Why is the Ga-interstitial supersaturation at a Be diffusion front in GaAs constant in time?

QUESTION

Be diffuses into GaAs from a heavily doped surface layer. I model the acceptor profile as a box: concentration C_0 from the surface layer down to a front at x_f = a√(D_0 t), and no Be beyond it. Each Be atom that takes a Ga site kicks one Ga atom into an interstitial position. The front slows down, so the release of interstitials slows down too. Yet my estimate gives a supersaturation at the front that does not depend on time. How large is it, and can it be derived in two independent ways?

ANSWER

The release rate falls as 1/x_f, while the return path to the surface layer lengthens as x_f. The two factors cancel, and the excess at the front is

S = C_I(x_f)/C_eq − 1 = a² C_0 D_0 / (2 D_I C_eq).

Here C_I is the concentration of Ga self-interstitials, D_I their diffusivity and C_eq their equilibrium concentration in the doped box. The constant value belongs to the front itself. Behind the front the excess falls linearly to zero at the surface layer, as the first derivation shows.

Common setup

Let x = 0 be the plane where the surface layer meets the crystal, with x positive into the crystal. The kick-out reaction, written without charge states, is

Be_i + Ga_Ga → Be_Ga + Ga_i.

When the front advances by dx_f, it fills C_0 dx_f Ga sites per unit area with Be and releases as many interstitials. Inside the box the Be concentration stays at C_0, so there is no net release there. From x_f² = a² D_0 t follows 2 x_f dx_f/dt = a² D_0, and the release rate per unit area is

g(t) = C_0 dx_f/dt = a² C_0 D_0 / (2 x_f).

The plane x = 0 is held at interstitial equilibrium. With the excess u = C_I − C_eq, this means u(0,t) = 0. No interstitials are lost anywhere else.

Derivation 1: quasi-steady flux balance

Take the interstitial profile in the box as quasi-steady, so that ∂u/∂t is dropped from the diffusion equation:

D_I ∂²u/∂x² = 0 for 0 < x < x_f.

With u(0) = 0 and u(x_f) = u_f, the solution is a straight line,

u(x) = u_f x/x_f.

The flux towards the surface layer is D_I u_f/x_f at every depth in the box. Now let all released interstitials return to the surface layer. This flux must then equal the release rate:

D_I u_f/x_f = a² C_0 D_0 / (2 x_f).

The depth x_f cancels, leaving

u_f = a² C_0 D_0 / (2 D_I).

Division by C_eq gives S. At a fixed fraction x/x_f of the box depth the excess is constant as well. At a fixed depth x it falls as 1/√t, because the straight line is stretched over a growing box.

The size of the dropped storage term can be checked from this solution. The box holds u_f x_f/2 excess interstitials per unit area, out of C_0 x_f released so far. The stored fraction is

u_f/(2C_0) = a² D_0/(4 D_I) = λ², with λ = (a/2)√(D_0/D_I).

The number λ is also x_f/(2√(D_I t)), half the ratio of the front depth to the interstitial diffusion length √(D_I t).

Derivation 2: adding up all past releases

This route keeps the time dependence and lets interstitials diffuse in both directions. The crystal fills x > 0, with the same D_I and C_eq on both sides of the front, and it starts with u = 0. The release is a moving sheet source:

∂u/∂t = D_I ∂²u/∂x² + g(t) δ(x − x_f(t)), u(0,t) = 0.

One interstitial per unit area released at time t′ and depth x′ = x_f(t′) contributes, after a delay τ = t − t′, the excess

G = [exp(−(x − x′)²/(4D_I τ)) − exp(−(x + x′)²/(4D_I τ))] / √(4πD_I τ).

The second term is a negative image source, which keeps u at zero on x = 0. The excess at the present front is therefore

u_f = ∫₀ᵗ g(t′) G(x_f(t), x_f(t′), t − t′) dt′.

Step 1: remove the time. Put s = t′/t. Then x′ = x_f √s and g(t′) = C_0 λ √(D_I/(t s)), so that

u_f = (C_0 λ/(2√π)) ∫₀¹ [exp(−λ²(1−√s)/(1+√s)) − exp(−λ²(1+√s)/(1−√s))] ds/√(s(1−s)).

The time t has dropped out. In this model u_f is constant for every λ, before any approximation is made.

Step 2: simplify the integral. Put √s = cos φ and w = tan(φ/2). Then (1−√s)/(1+√s) = w², and ds/√(s(1−s)) becomes 4 dw/(1+w²) once the limits are put in rising order:

u_f = (2C_0 λ/√π) ∫₀¹ [exp(−λ²w²) − exp(−λ²/w²)] dw/(1+w²).

In the second term replace w by 1/w, which turns its range into 1 to ∞. With

J₁ = ∫₀¹ exp(−λ²w²) dw/(1+w²) and J₂ = ∫₀^∞ exp(−λ²w²) dw/(1+w²),

the whole integral is J₁ − (J₂ − J₁) = 2J₁ − J₂.

Step 3: evaluate J₁ and J₂. Differentiation with respect to λ removes the denominator:

d/dλ [exp(−λ²) J₁] = −2λ ∫₀¹ exp(−λ²(1+w²)) dw = −√π exp(−λ²) erf λ,

d/dλ [exp(−λ²) J₂] = −√π exp(−λ²).

At λ = 0 the integrals are J₁ = π/4 and J₂ = π/2. Integrating from there gives

J₁ = (π/4) exp(λ²) (1 − erf²λ), J₂ = (π/2) exp(λ²) erfc λ.

Since 1 − erf²λ − erfc λ = erf λ erfc λ, the excess is

u_f = √π C_0 λ exp(λ²) erf λ erfc λ.

Step 4: let interstitials diffuse much faster than the front advances, λ → 0. With erf λ = 2λ/√π + O(λ³),

u_f = 2λ² C_0 [1 − 2λ/√π + O(λ²)].

The leading term is 2λ² C_0 = a² C_0 D_0/(2D_I), the value found in Derivation 1. Division by C_eq again gives S.

The complete return of the interstitials also comes out of this route. The flux into x = 0 from one interstitial released at x′ is D_I ∂G/∂x at x = 0, which equals

x′ exp(−x′²/(4D_I τ)) / (2√(πD_I) τ^(3/2)).

Multiply by g(t′), integrate over t′ and divide by the present release rate g(t). The ratio of the return flux to the release rate is

r = (λ/√π) ∫₀¹ exp(−λ² s/(1−s)) (1−s)^(−3/2) ds.

With y = 1/√(1−s), so that s/(1−s) = y² − 1 and (1−s)^(−3/2) ds = 2 dy, this becomes

r = (2λ/√π) exp(λ²) ∫₁^∞ exp(−λ²y²) dy = exp(λ²) erfc λ.

It tends to 1 as λ → 0. The remainder, 1 − r, goes into the growing store of excess interstitials in the crystal.

Numbers for a model crystal

All five parameters here are assumed, so the results describe the model and are not measured properties of GaAs:

a = 1.2
C_0 = 2 × 10¹⁹ cm⁻³
D_0 = 10⁻¹³ cm²/s
D_I = 10⁻⁹ cm²/s
C_eq = 10¹⁴ cm⁻³

After 900 s:
front depth 114 nm
release rate 1.26 × 10¹¹ cm⁻² s⁻¹
excess S from the flux balance 14.4

After 3600 s:
front depth 228 nm
release rate 6.32 × 10¹⁰ cm⁻² s⁻¹
excess S from the flux balance 14.4

Four times the duration doubles the depth and halves the release rate, while S stays the same. The interstitial concentration at the front is C_I/C_eq = 1 + S = 15.4 times its equilibrium value.

The excess reaches the same height at both fronts, while at a fixed depth within the earlier box it is lower at the later time. The curves show the quasi-steady excess u/C_eq against depth after 900 s and 3600 s, with the five model parameters held at the values above. Ahead of each front the curve is level, because Derivation 1 assumes no net flux there.

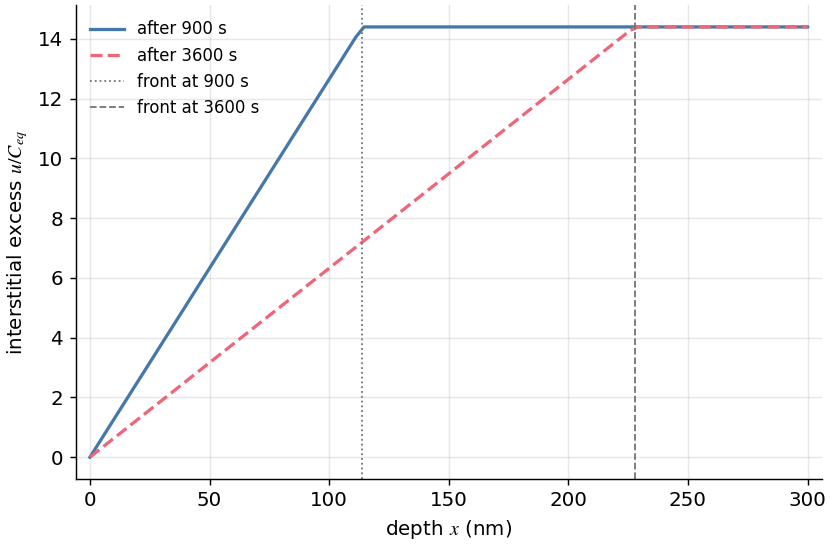

For these parameters λ = 0.00600. The full formula of Derivation 2 gives S = 14.3, which is 0.67 % below the quasi-steady value. The return flux is 99.3 % of the release rate.

What each route assumes

Both routes assume:

• The Be profile is a box with constant C_0, and its front follows x_f = a√(D_0 t). The product a² D_0 is x_f²/t of the actual front, with the interstitial excess present.
• Each Be atom added behind the front releases one Ga interstitial. Be does not fill Ga vacancies instead.
• The plane x = 0 stays at interstitial equilibrium. Interstitials are not lost to vacancies, clusters or dislocations.
• D_I and C_eq are constant in the box, and no electric field drives the interstitials there.

Derivation 1 also assumes:

• The profile in the box is quasi-steady.
• All released interstitials return to x = 0, so there is no net flux into the crystal ahead of the front.

It needs no values of D_I or C_eq ahead of the front.

Derivation 2 replaces those two assumptions by others:

• The crystal is a half-space that starts at interstitial equilibrium.
• D_I and C_eq are the same ahead of the front as behind it, and there is no drift in a field at the front.
• λ → 0 is taken at the end. This limit gives the stated coefficient, whereas the constancy in time holds in this model for any λ.